# How fast can a stacked wafer be ramped when heat enters at its rim?

I want the fastest temperature ramp that keeps the centre of a wafer within a permitted temperature difference of its edge, for a wafer deep inside a close stack in a batch furnace. The result I derive is

$$
\Delta T=\frac{\rho c\,b R^2}{4k},\qquad b_{\max}=\frac{4k\,\Delta T_{\max}}{\rho c\,R^2}.
$$

Here $R$ is the wafer radius, $\rho$ its density, $c$ its specific heat capacity, $k$ its thermal conductivity and $b$ the ramp rate. $\Delta T$ is the edge temperature minus the centre temperature, and $\Delta T_{\max}$ is its permitted value. The wafer thickness $h$ does not appear, and I want to see which premise removes it.

## Premises and conventions

1. The wafer is a flat disc with constant $\rho$, $c$ and $k$. Heat moves inside it by Fourier conduction, with flux density $-k\nabla T$, and there is no internal heat source.
2. The rim has one temperature $T_R(t)$ all the way round and across the thickness. The furnace programme prescribes $T_R(t)$.
3. All wafers in the stack are identical and have the same temperature profile. The wafer I treat has a neighbour on each side.
4. Heat crosses a gap locally: the exchange between two facing points vanishes when their temperatures are equal. The gap stores no heat and carries none sideways.

I measure $r$ from the wafer axis and count heat flowing towards the axis as positive inflow. A positive $b$ means heating.

Premises 3 and 4 settle the faces. The point opposite radius $r$ on the neighbouring wafer has the same temperature, so the net face flux is zero at every $r$. The faces therefore act as insulated surfaces. With insulated faces, a rim temperature uniform in height and angle and a start uniform in height and angle, a temperature independent of height and angle meets all the conditions. The solution of this heat-conduction problem is unique, so the temperature depends on $r$ and $t$ alone.

## Heat balance during a steady ramp

In a steady ramp every point warms at the same rate, $\partial T/\partial t=b$. I draw a circle of radius $r<R$ and balance the heat of the disc inside it.

The inner disc has volume $\pi r^2h$, so it stores heat at the rate

$$
\rho c\,b\,\pi r^2h .
$$

All of this heat must enter through the cylindrical surface of area $2\pi r h$, because the faces pass none. The inward flux density is $+k\,\partial T/\partial r$. Hence

$$
2\pi r h\,k\,\frac{\partial T}{\partial r}=\rho c\,b\,\pi r^2h .
$$

The thickness multiplies both sides and cancels: a thicker wafer needs more heat, but it offers a conducting cross-section larger by the same factor. What remains is

$$
\frac{\partial T}{\partial r}=\frac{\rho c\,b}{2k}\,r .
$$

The gradient vanishes on the axis, as a smooth axisymmetric profile requires, and grows linearly towards the rim.

## The profile and the edge-to-centre difference

I integrate the gradient from $r$ to $R$:

$$
T_R(t)-T(r,t)=\int_r^R\frac{\rho c\,b}{2k}\,r'\,dr'
=\frac{\rho c\,b}{4k}\,(R^2-r^2).
$$

Setting $r=0$ gives the edge-to-centre difference,

$$
\Delta T=\frac{\rho c\,bR^2}{4k}.
$$

With the thermal diffusivity $\alpha=k/(\rho c)$, this is $\Delta T=bR^2/(4\alpha)$.

Two further quantities follow from the same profile. The heat flux density entering at the rim is

$$
q_R=k\left.\frac{\partial T}{\partial r}\right|_{R}=\frac{\rho c\,bR}{2}.
$$

Multiplied by the rim area $2\pi Rh$, it gives $\rho c\,b\,\pi R^2h$, which is the storage rate of the whole wafer. The area-averaged lag behind the rim is

$$
\frac{1}{\pi R^2}\int_0^R\frac{\rho c\,b}{4k}(R^2-r^2)\,2\pi r\,dr
=\frac{\rho c\,bR^2}{8k}=\frac{\Delta T}{2}.
$$

The mean wafer temperature thus trails the rim by half as much as the centre does.

## From a difference to a rate limit

Requiring $\Delta T\le\Delta T_{\max}$ in the steady ramp and solving for $b$ gives

$$
b\le b_{\max}=\frac{4k\,\Delta T_{\max}}{\rho c\,R^2}.
$$

At fixed material constants and fixed $\Delta T_{\max}$ the limit scales as $1/R^2$. Doubling the radius divides the permitted rate by four.

This argument covers the steady profile. A real programme has a start and an end, so I also need to know whether the difference can exceed $\Delta T_{\max}$ while the profile is changing.

## The limit also protects the start and the hold

For a changing profile I balance heat in a ring between $r$ and $r+dr$. The net inflow is the change of $2\pi r h k\,\partial T/\partial r$ across the ring, and the storage rate is $2\pi r h\,dr\,\rho c\,\partial T/\partial t$. Dividing by $2\pi r h\,dr\,\rho c$ gives

$$
\frac{\partial T}{\partial t}=\alpha\nabla^2T,\qquad
\nabla^2T=\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial T}{\partial r}\right).
$$

I define the local lag $u(r,t)=T_R(t)-T(r,t)$ and the instantaneous rim rate $\beta(t)=dT_R/dt$. Substituting $T=T_R-u$ yields

$$
\frac{\partial u}{\partial t}=\alpha\nabla^2u+\beta(t),\qquad u(R,t)=0 .
$$

Let the wafer start at a uniform temperature equal to that of the rim, so $u(r,0)=0$. Let the programme be made of segments of constant rate with $0\le\beta(t)\le b$. Ramps followed by holds belong to this class.

I compare $u$ with the steady lag

$$
u_s(r)=\frac{b}{4\alpha}(R^2-r^2),\qquad \alpha\nabla^2u_s=-b .
$$

Their difference $w=u_s-u$ satisfies

$$
\frac{\partial w}{\partial t}-\alpha\nabla^2w=b-\beta(t)\ge0,
\qquad w(R,t)=0,\qquad w(r,0)=u_s(r)\ge0 .
$$

The maximum principle for the heat equation states that a continuous $w$ with these three properties stays non-negative. I apply it to one segment after another, taking the end of each segment as the start of the next. The same principle applied to $u$, whose source $\beta$ is non-negative, gives $u\ge0$. Together,

$$
0\le u(r,t)\le u_s(r)\le\frac{bR^2}{4\alpha}.
$$

The temperatures of any two points differ by the difference of their lags. Both lags lie between zero and $bR^2/(4\alpha)$, so no two points of the wafer differ by more than this amount at any time. A programme with $0\le\beta\le b_{\max}$ therefore respects $\Delta T_{\max}$ from start to finish.

## How the steady profile builds up

The bound shows that $b_{\max}$ is sufficient. To show that a faster ramp, kept up long enough, breaks the limit, I solve for the start-up with constant $\beta=b$.

I use the scaled variables $x=r/R$ and $\theta=\alpha t/R^2$, and write $D=bR^2/(4\alpha)$ for the steady edge-to-centre difference. Now $w$ obeys the source-free equation $\partial w/\partial\theta=\nabla_x^2w$, where $\nabla_x^2$ is the radial Laplacian in $x$. Its initial value is $D(1-x^2)$ and its rim value is zero.

The functions $J_0(\lambda_nx)e^{-\lambda_n^2\theta}$ solve this equation and are finite on the axis. They vanish at the rim when $\lambda_n$ is a positive zero of the Bessel function $J_0$. I number these zeros in ascending order and expand

$$
w=D\sum_{n=1}^{\infty}a_nJ_0(\lambda_nx)e^{-\lambda_n^2\theta}.
$$

The functions $J_0(\lambda_nx)$ are orthogonal on $0\le x\le1$ with weight $x$, so

$$
a_n=\frac{\int_0^1x(1-x^2)J_0(\lambda_nx)\,dx}{\int_0^1xJ_0(\lambda_nx)^2\,dx}.
$$

The denominator is the standard norm $J_1(\lambda_n)^2/2$. For the numerator I use

$$
\frac{d}{dx}\left[xJ_1(\lambda x)\right]=\lambda xJ_0(\lambda x)
$$

and integrate by parts. The boundary term contains $x(1-x^2)$ and vanishes at both ends, leaving

$$
\int_0^1x(1-x^2)J_0(\lambda_nx)\,dx
=\frac{2}{\lambda_n}\int_0^1x^2J_1(\lambda_nx)\,dx
=\frac{2J_2(\lambda_n)}{\lambda_n^2}.
$$

The last step uses $d[x^2J_2(\lambda x)]/dx=\lambda x^2J_1(\lambda x)$. The recurrence $J_2(\lambda)=2J_1(\lambda)/\lambda-J_0(\lambda)$, taken at a zero of $J_0$, turns the numerator into $4J_1(\lambda_n)/\lambda_n^3$. Therefore

$$
a_n=\frac{8}{\lambda_n^3J_1(\lambda_n)} .
$$

On the axis $J_0(0)=1$, and the centre lag during the ramp is

$$
u(0,t)=D\,[1-f(\theta)],\qquad
f(\theta)=\sum_{n=1}^{\infty}\frac{8}{\lambda_n^3J_1(\lambda_n)}e^{-\lambda_n^2\theta}.
$$

Every exponential decays, so $f\to0$ and the centre lag tends to $D$. If $b>b_{\max}$, then $D>\Delta T_{\max}$, and a sufficiently long ramp exceeds the permitted difference. For arbitrarily long ramps the limit $b_{\max}$ is thus necessary as well as sufficient.

The slowest term has $\lambda_1=$ 2.405 and coefficient 1.108. It sets the settling time

$$
\tau=\frac{R^2}{\lambda_1^2\alpha}.
$$

This time does not depend on $b$: a gentler ramp reduces the final difference but does not make the steady profile form sooner.

## A ramp of finite length, then a hold

Let the rim rise at rate $b$ through a total span $S$ and then stay at constant temperature. The ramp lasts $t_r=S/b$. Its rate history is a constant rate $b$ started at $t=0$, plus a constant rate $-b$ started at $t_r$. The lag equation is linear, so the two responses add. With $\theta_r=\alpha t_r/R^2$, the centre lag during the hold is

$$
u(0,t)=D[1-f(\theta)]-D[1-f(\theta-\theta_r)]
=D\,[f(\theta-\theta_r)-f(\theta)] .
$$

If the ramp runs at $b_{\max}$, then $b_{\max}R^2/\alpha=4\Delta T_{\max}$, and the scaled ramp duration becomes

$$
\theta_r=\frac{\alpha S}{b_{\max}R^2}=\frac{S}{4\Delta T_{\max}} .
$$

Radius and material constants have dropped out. At the limiting rate, the ratio of temperature span to permitted difference determines how far the profile has settled.

## Which premise removes the thickness?

I can test the role of premise 4 by relaxing one part of it. Suppose the gap space belonging to one wafer carries heat sideways, with an inward flow $K\,\partial T/\partial r$ per unit length of circumference. I take $K$ constant and keep the gap free of heat storage. I also keep the wafer temperature uniform across its thickness and let the gap follow the same radial gradient.

The balance for wafer plus gap inside radius $r$ is then

$$
2\pi r\,(kh+K)\frac{\partial T}{\partial r}=\rho c\,b\,\pi r^2h ,
$$

and integration from the axis to the rim gives

$$
\Delta T_K=\frac{\rho c\,h\,bR^2}{4(kh+K)}=\frac{\Delta T}{1+K/(kh)} .
$$

For $K>0$ the difference is smaller and depends on $h$. For $K=0$ the thickness cancels again. The thickness-free formula therefore rests on the absence of sideways transport in the gaps, together with the zero net exchange between facing wafers.

## Numerical illustration: model silica wafers near 700 K

I take wafers of diameter 100 mm, so $R=$ 50 mm. As a stand-in for fused silica I use a model glass with assumed constants: $k=$ 2 W/(m K), $\rho=$ 2200 kg/m³ and $c=$ 1000 J/(kg K). They are held constant from 650 K to 750 K, and the results below belong to this model. The permitted edge-to-centre difference is 10 K.

The diffusivity is $\alpha=$ 9.09 × 10⁻⁷ m²/s. The rate limit follows as

$$
b_{\max}=\frac{4k\,\Delta T_{\max}}{\rho c\,R^2},
$$

which gives 0.0145 K/s, or 0.873 K per minute. The corresponding steady heat flux density at the rim is 800 W/m².

The wafer starts uniform at 650 K, and the rim is ramped at this rate to 750 K. The ramp takes 115 minutes, while the settling time $\tau$ is 7.93 minutes. I evaluate $f$ with its first six terms. When the rim passes 700 K, the centre is at 690.0 K, and its lag is 0.0080 K below the steady value of 10 K. The difference is then nearly fully developed and still within the limit.

At 750 K the rim temperature is held. The centre lag falls to 1 K after a further 19.1 minutes. For this model stack, the permitted difference of 10 K thus corresponds to a ramp limit of 0.873 K per minute, whatever the wafer thickness.

The centre lag $u(0,t)$ is plotted against time for this model wafer of radius 50 mm, with the rim ramped from 650 K to 750 K at $b_{\max}$ or at $2b_{\max}$ and then held. At $b_{\max}$ the lag levels off just below the permitted 10 K and decays once the hold begins. At $2b_{\max}$ it crosses the limit early in the ramp and approaches twice the permitted difference.

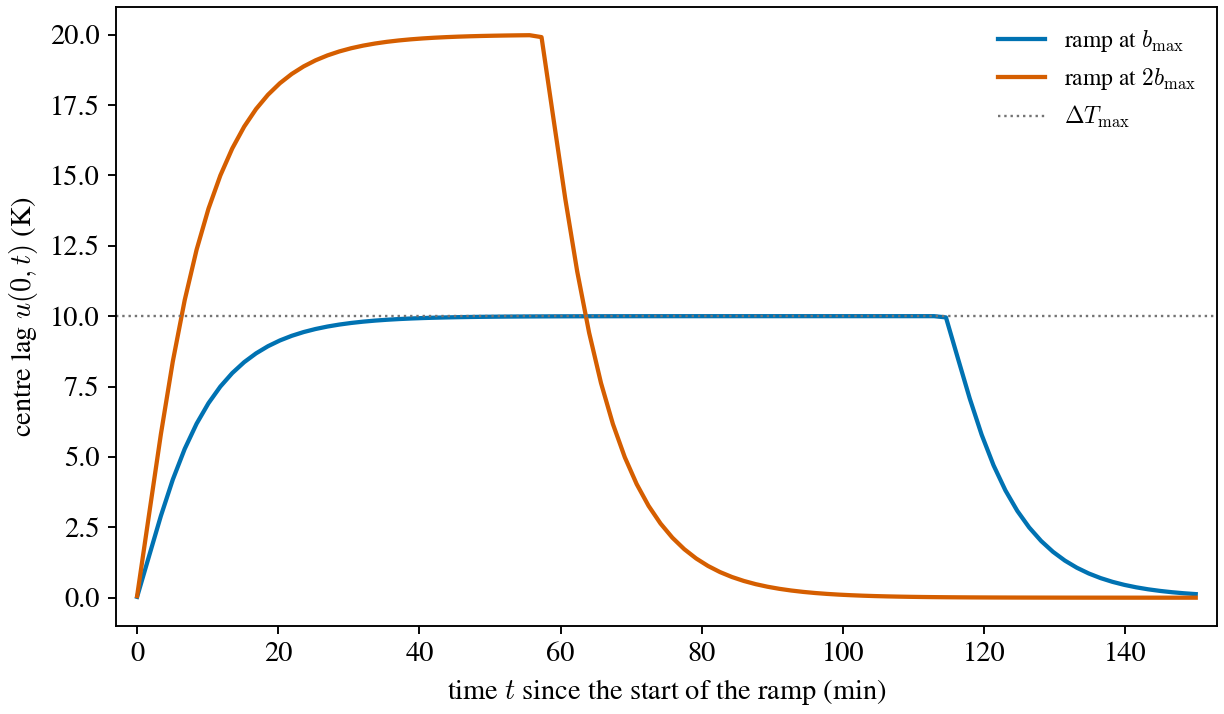

